The next calculation should find how strong a field can be before the linear formula for phonon-assisted absorption in a metal fails. An electron goes from $\mathbf k$ to $\mathbf k'$, emits a phonon and takes one photon of frequency $\omega$ from a uniform field with vector potential $A_0\cos\omega t$. The figure gives the final-state amplitude $a_f$ for one such pair, exactly on resonance, to first order in the phonon coupling $g$ ($\hbar=e=1$). The field enters through $z$, the velocity change along the field times $A_0/\omega$.

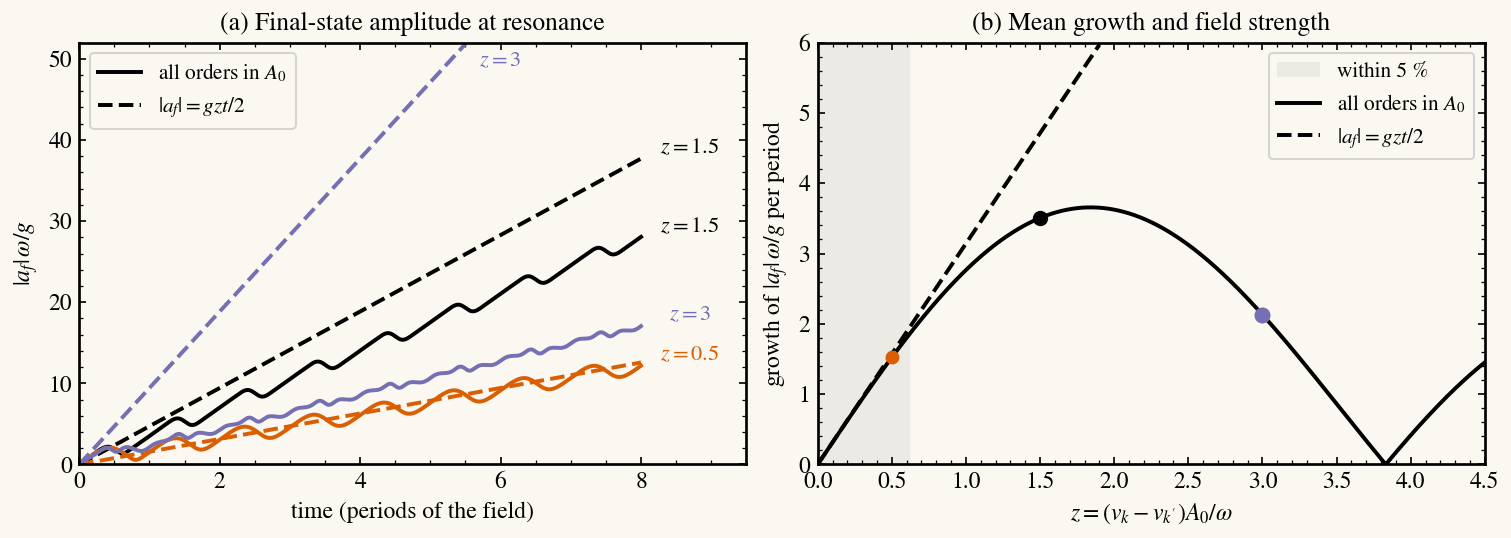

**What the pair already tells us.** In (b), the linear formula overestimates the mean growth by at most 5 % up to $z\approx0.6$, the edge of the grey band. A rate goes as the amplitude squared, so the error there is already 10 %. The solid curve is $2\pi|J_1(z)|$, with $J_1$ a Bessel function, and a 5 % limit on the rate needs $z\lesssim0.44$. By $z=1.5$, the black end points in (a) stand at about 38 and 28; squaring their ratio gives a rate too large by a factor of about 1.8.

**What to calculate.** A metal at one field strength contains many pairs with different velocity changes. The horizontal axis of (b) can therefore be read as velocity change at fixed $A_0$, and the pairs with the largest change leave the linear range first. Sum the one-photon rate over all pairs, once with $z^2/4$ and once with $J_1(z)^2$. Use a parabolic band, where the energy shift quadratic in the field is the same for both states and cancels.

**Runs.** Let $z_{\max}$ belong to the largest velocity change.

1. $z_{\max}=0.44$ and $0.6$. The summed rates must agree within about 5 % and 10 %, because every pair does.
2. $z_{\max}=1.5$ and $3$. These show how far pairs with small velocity changes keep the sum near the linear result.
3. $z_{\max}$ where the solid curve in (b) comes down to the axis. The pairs with the largest velocity change must then drop out of the one-photon sum, which is a sharp test of the code.

Store two-photon absorption separately: it has its own resonance and can occur below the one-photon threshold.

**Checking against time evolution.** Sample $|a_f|$ only at whole periods. The orange solid curve in (a) swings about its trend by roughly one unit even though $z=0.5$ lies in the grey band. These swings come from off-resonant terms, which integrate to zero over each full period. At other times a weaker field makes the comparison worse, since the trend shrinks and the swing does not.

**Range to use meanwhile.** Keep $z_{\max}\le0.44$ for a one-photon rate good to 5 %. Since $A_0=E_0/\omega$, the permitted field amplitude $E_0$ scales as $\omega^2$: halving the photon frequency cuts it to a quarter.